# Response of the quadrature error in a Legendre DVR of the H₂O bend

## Question

The bend of the process gas H₂O is modelled by two atoms of mass $M$ at a fixed distance $r$ from an immobile oxygen atom. With the bond angle $\theta$, the coordinate $x=\cos\theta$ and the scalar product $\int_{-1}^{1}dx$, the model Hamiltonian is

$$H=-B\frac{d}{dx}(1-x^2)\frac{d}{dx}+V(x),\qquad B=\frac{\hbar^2}{Mr^2},\qquad V=K(x-x_0)^2 .$$

Take $M=$ 1 amu and the assumed values $r=$ 1 Å, $K=$ 2.5 eV and $x_0=$ −0.25. They give $B=$ 4.18 meV and an equilibrium angle $\theta_0=$ 104.5°. All results belong to this model.

The basis consists of the orthonormal Legendre polynomials $p_n=\sqrt{n+1/2}\,P_n$ with $n=0,\dots,N-1$ and $N=$ 13. Two calculations in this basis are compared:

- In the finite basis representation (F), the potential matrix is $V^F_{nm}=\int p_nVp_m\,dx$.
- In the discrete variable representation (DVR, label D), the potential is diagonal in the eigenbasis of the matrix of $x$, with the values of $V$ at the eigenvalues as its entries.

With both potential matrices written in the polynomial basis, the error matrix is $\Delta=V^D-V^F$. Levels are numbered upwards from $k=0$. The quadrature shift is $S_k=E_k^F-E_k^D$, so a positive shift means that the DVR level is the lower one. The sum of all $N$ shifts is $S_{\rm tot}$.

Show that the DVR potential is a Gauss quadrature. Then predict the response of $\Delta$, $S_{\rm tot}$ and $S_0$ to each of the following changes, made one at a time, and check by diagonalisation.

- (a) The minimum is moved to $x_0/2$, and then to zero.
- (b) The stiffness $K$ is doubled.
- (c) The mass $M$ is doubled, as a model of D₂O.
- (d) The basis is enlarged to $N=$ 18.
- (e) A term $C(x-x_0)^3$ is added, with an assumed $C=$ 0.5 eV.
- (f) One quadrature point is added while the basis is kept.

## Solution

### 1. The DVR is a Gauss rule

The $p_n$ are eigenfunctions of the kinetic operator with eigenvalues $Bn(n+1)$. Both calculations therefore share one diagonal kinetic matrix $T$. The polynomials obey

$$x\,p_n=b_{n+1}p_{n+1}+b_np_{n-1},\qquad b_n=\frac{n}{\sqrt{4n^2-1}}\ \ (n\ge1),\qquad b_0=0. \tag{1}$$

Let $X$ be the $N\times N$ matrix of $x$, let $\mathbf p(x)=(p_0,\dots,p_{N-1})^T$, and let $\mathbf e$ be the last unit vector. The first $N$ equations (1) read

$$X\,\mathbf p(x)=x\,\mathbf p(x)-b_N\,p_N(x)\,\mathbf e .$$

As an orthogonal polynomial, $p_N$ has $N$ simple zeros $x_a$ in $(-1,1)$. The last term vanishes at each of them, so the $x_a$ are the eigenvalues of $X$. The normalised eigenvectors are the columns of

$$U_{na}=\sqrt{w_a}\,p_n(x_a),\qquad w_a=\Big[\sum_{n=0}^{N-1}p_n(x_a)^2\Big]^{-1}. \tag{2}$$

Since $X$ is symmetric with distinct eigenvalues, $U$ is orthogonal, and $\sum_aw_ap_n(x_a)p_m(x_a)=\delta_{nm}$. Setting $m=0$ shows that the rule $\sum_aw_af(x_a)$ integrates every polynomial of degree up to $N-1$ exactly.

A polynomial of degree up to $2N-1$ can be written as $f=q\,p_N+s$, with $q$ and $s$ of degree at most $N-1$. The part $q\,p_N$ has zero integral by orthogonality and zero sum because it vanishes at the nodes. The rule is thus exact up to degree $2N-1$: it is the $N$-point Gauss rule.

Transforming the diagonal potential back to the polynomial basis gives $V^D=U\,\mathrm{diag}\big(V(x_a)\big)\,U^T=V(X)$, that is

$$V^D_{nm}=\sum_aw_a\,p_n(x_a)V(x_a)p_m(x_a). \tag{3}$$

This is the Gauss quadrature of $V^F_{nm}$. For a polynomial potential it follows that

$$\Delta_{nm}=0\quad\text{if}\quad n+m+\deg V\le 2N-1. \tag{4}$$

### 2. The first elements that fail

By (4), constant and linear terms of $V$ cause no error, and higher powers affect the corner of the matrix where both $n$ and $m$ are largest.

Consider a term $x^d$ and an element with $n+m+d=2N$. Let $\lambda_n$ be the leading coefficient of $p_n$; equation (1) gives $\lambda_{n-1}=b_n\lambda_n$. Subtracting $(\lambda_n\lambda_m/\lambda_N^2)\,p_N^2$ from $p_nx^dp_m$ leaves a polynomial that the rule integrates exactly. The polynomial $p_N^2$ has integral 1 and Gauss sum 0. The error of the element, sum minus integral, is therefore

$$-\frac{\lambda_n\lambda_m}{\lambda_N^2}. \tag{5}$$

For the quadratic potential the one affected element is $n=m=N-1$, so

$$\Delta=-\gamma\,\mathbf e\,\mathbf e^T,\qquad \gamma=Kb_N^2=\frac K4\Big(1+\frac1{4N^2-1}\Big). \tag{6}$$

### 3. From the matrix to the levels

**Sign and sum.** The matrix (6) is negative semidefinite, so Weyl's inequality gives $S_k\ge0$ for every level. The trace of a matrix is the sum of its eigenvalues, so $S_{\rm tot}=-\mathrm{tr}\,\Delta=\gamma$.

**Bounds.** Let $\mathbf c^F$ and $\mathbf c^D$ be the normalised lowest eigenvectors of $T+V^F$ and $T+V^D$. Using each as a trial vector for the other matrix in the Rayleigh–Ritz principle gives

$$-(\mathbf c^F)^T\Delta\,\mathbf c^F\ \le\ S_0\ \le\ -(\mathbf c^D)^T\Delta\,\mathbf c^D. \tag{7}$$

For (6) the bounds are $\gamma\,(c^F_{N-1})^2$ and $\gamma\,(c^D_{N-1})^2$. A change can thus act on $S_0$ through the matrix error $\gamma$ or through the weight of the last basis function in the state.

**An estimate without diagonalisation.** We estimate that weight from two premises. First, the Hamiltonian acting on $\sqrt{\sin\theta}\,\psi$ is replaced by the oscillator $-B\,d^2/d\theta^2+K\sin^2\theta_0\,(\theta-\theta_0)^2$ on the whole real line. Its ground state is

$$\chi=(\pi\sigma^2)^{-1/4}e^{-(\theta-\theta_0)^2/2\sigma^2},\qquad \sigma^4=\frac{B}{K\sin^2\theta_0}.$$

Second, $\sqrt{\sin\theta}\,p_{N-1}$ is replaced by its large-degree form $\sqrt{2/\pi}\,\cos(\ell\theta-\pi/4)$, with $\ell=N-1/2$. The overlap of the two functions is a Gaussian Fourier integral. Its square, multiplied by $\gamma$, is the estimate

$$S_0^{\rm est}=\gamma\,\frac{4\sigma}{\sqrt\pi}\,e^{-\ell^2\sigma^2}\cos^2\!\Big(\ell\theta_0-\frac\pi4\Big). \tag{8}$$

**Reference case.** Here $\gamma=$ 625.93 meV and $\sigma=$ 0.206 rad, and (8) gives 0.395 meV. For the calculation, $V^D$ is formed as $V(X)$, and $V^F$ by applying (1) repeatedly without truncation. Diagonalisation gives $E_0^F=$ 95.697 meV and $E_0^D=$ 95.250 meV, so $S_0=$ 0.447 meV. The ratios below refer to this value.

### 4. The changes

#### (a) Moving the minimum

*Reasoning.* A change of $x_0$ alters the linear and constant terms of $V$. By (4), $\Delta$ and $S_{\rm tot}$ stay as they are. The state moves, however, and the squared cosine in (8) goes from 0.9997 to 1.8 × 10⁻⁵ at $x_0/2$. So close to a zero of the cosine, the value of (8) is sensitive to a small change of phase. We therefore predict a fall of $S_0$ by more than a factor of ten, without fixing its value.

At $x_0=0$ the squared cosine equals 1 and $\sigma$ is smaller than in the reference case. The shift should now rise, by the factor 1.21. The potential is also even, so both Hamiltonian matrices split into an even and an odd block. Because $N-1$ is even, (6) acts within the even block, and the six odd levels have no shift.

*Calculation.* At $x_0/2$ the shift is multiplied by 0.0037, which is below one tenth. At $x_0=0$ it is multiplied by 1.29, and the shift of the odd level $k=1$ vanishes to rounding. In both cases $S_{\rm tot}$ keeps its reference value.

The plot below shows $S_0$ against the position $x_0$ of the minimum, together with the estimate (8) and the bounds (7), for $N=$ 13 and the reference values of $K$ and $M$. Although $S_{\rm tot}$ stays at 625.93 meV throughout, $S_0$ oscillates between its bounds and follows the squared cosine in (8). The reference case lies close to one maximum and $x_0=0$ at the next, while halving $x_0$ places the state almost at the zero between them.

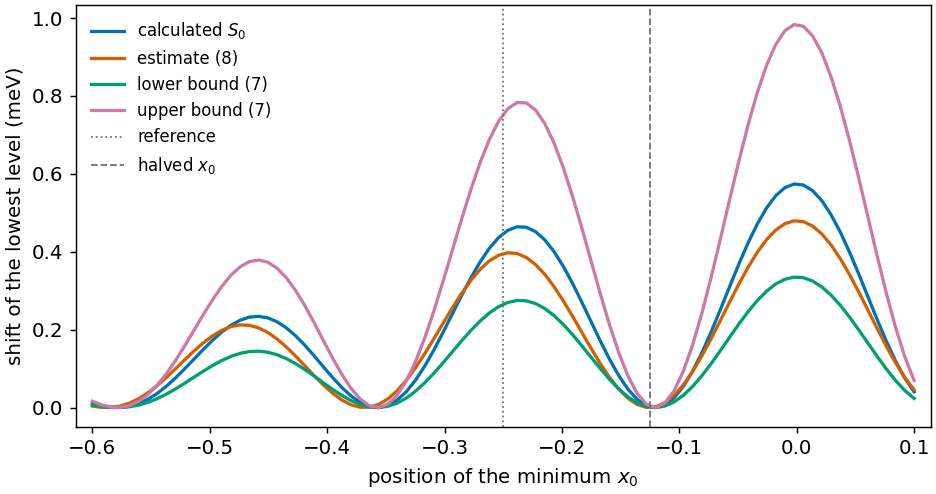

#### (b) Doubling the stiffness

*Reasoning.* By (6), $\Delta$ and $S_{\rm tot}$ double. In addition $\sigma^2$ falls by $\sqrt2$, and the narrower state has more weight in the last basis function. The shift $S_0$ should therefore more than double. Equation (8) predicts the factor

$$2^{3/4}\exp\!\big[(1-2^{-1/2})\,\ell^2\sigma^2\big],$$

with the reference value of $\sigma$. This equals 11.6.

*Calculation.* The shift becomes 4.95 meV, a factor of 11.1. It more than doubles, and the predicted factor is correct to within a factor of two.

#### (c) Doubling the mass

*Reasoning.* The nodes, the weights and the potential do not contain $M$, so $\Delta$ and $S_{\rm tot}$ are unchanged. Doubling $M$ halves $B$ and hence the kinetic matrix. In both representations the Hamiltonian matrix is therefore half that of case (b), where the potential is doubled:

$$H_{\rm (c)}=\tfrac{1}{2}\,H_{\rm (b)}.$$

The eigenvectors are those of case (b), and every level and every shift is half as large as there. The prediction is $S_0=$ 2.48 meV. Since the shift more than doubled in (b), the heavier molecule has the larger shift on the same grid.

*Calculation.* Diagonalisation with the doubled mass gives 2.48 meV, a factor of 5.54 above the reference case.

#### (d) Enlarging the basis

*Reasoning.* The error moves to the new last diagonal element, and its size falls from 625.93 meV to 625.48 meV. By (6) it tends to $K/4=$ 625.00 meV, so $S_{\rm tot}$ does not vanish as $N\to\infty$.

The shift of the lowest level does vanish. Because $V(X)$ is positive semidefinite, $BN(N-1)(c^D_{N-1})^2\le E_0^D\le E_0^F$, and (7) gives

$$0\le S_0\le\frac{\gamma\,E_0^F}{BN(N-1)}.$$

The variational energy $E_0^F$ cannot rise with $N$, so this bound tends to zero. For the step to $N=$ 18, equation (8) predicts that $S_0$ is multiplied by 0.0016, a fall by more than a factor of a hundred.

*Calculation.* The shift is multiplied by 0.0019, which confirms a fall by more than a factor of a hundred. The sum of the shifts changes by less than one per cent.

#### (e) Adding a cubic term

*Reasoning.* The coefficient of $x^2$ becomes $K'=K-3Cx_0$, and the coefficient of $x^3$ is $C$. By (5), the term $x^3$ has the error $-b_N^2b_{N-1}$ in the element $(N-1,N-2)$ and in its transpose. It has no error in the element $(N-1,N-1)$, because the integrand is odd and the rule is symmetric. In the rows and columns $N-2$ and $N-1$,

$$\Delta=-b_N^2\begin{pmatrix}0&Cb_{N-1}\\ Cb_{N-1}&K'\end{pmatrix},$$

and all other elements vanish. With $C>0$ and $x_0<0$, the sum $S_{\rm tot}=K'b_N^2$ rises by 15.0 per cent, to 719.81 meV.

The block has a negative determinant, so its eigenvalues have opposite signs:

$$\delta_\pm=\frac{b_N^2}{2}\Big(-K'\pm\sqrt{K'^2+4C^2b_{N-1}^2}\Big).$$

Weyl's inequality now gives $-\delta_+\le S_k\le-\delta_-$. It no longer excludes a DVR level above its F counterpart, but limits the excess to $\delta_+=$ 5.41 meV.

*Calculation.* The matrix $V(X)-V^F$ has the largest eigenvalue 5.41 meV, and the shifts add up to 719.81 meV. For the lowest level, (7) gives the interval from 0.274 meV to 0.829 meV, so this level is still lowered. Diagonalisation gives $S_0=$ 0.477 meV.

#### (f) Adding a quadrature point

*Reasoning.* The Gauss rule with $N+1$ points is exact for $n+m+\deg V\le2N+1$. The basis still has $n+m\le2N-2$, so $\Delta=0$ for every potential of degree up to three. All shifts vanish, and the lowest level must rise by the former $S_0$: by 0.447 meV for the quadratic potential and by 0.477 meV for that of (e). The array $\sqrt{w_a}\,p_n(x_a)$ now has $N$ rows and $N+1$ columns, so it is no longer an orthogonal change of basis.

*Calculation.* By (3), the new potential matrix is the leading $N\times N$ block of $V(X)$, with $X$ built for $N+1$ functions. The lowest level rises by 0.447 meV for the quadratic potential and by 0.477 meV with the cubic term.

### 5. Collected results for the quadratic potential

All entries are in meV.

| Case | $\gamma$ from (6) | Calculated $S_{\rm tot}$ | Estimate (8) | Lower bound (7) | Calculated $S_0$ | Upper bound (7) |
|---|---|---|---|---|---|---|
| Reference | 625.93 | 625.93 | 0.395 | 0.265 | 0.447 | 0.753 |
| (a) minimum at $x_0/2$ | 625.93 | 625.93 | 8.1 × 10⁻⁶ | 9.68 × 10⁻⁴ | 0.00167 | 0.00287 |
| (a) minimum at zero | 625.93 | 625.93 | 0.480 | 0.335 | 0.574 | 0.984 |
| (b) doubled $K$ | 1251.85 | 1251.85 | 4.59 | 2.29 | 4.95 | 10.7 |
| (c) doubled $M$ | 625.93 | 625.93 | 2.30 | 1.15 | 2.48 | 5.33 |
| (d) larger $N$ | 625.48 | 625.48 | 6.43 × 10⁻⁴ | 6.25 × 10⁻⁴ | 8.60 × 10⁻⁴ | 0.00118 |

In every row the sum of the shifts equals $Kb_N^2$, and $S_0$ lies between its bounds. The stiffness and the basis size fix the total quadrature shift. The weight of the last polynomial in the lowest state sets the bounds on that state's share.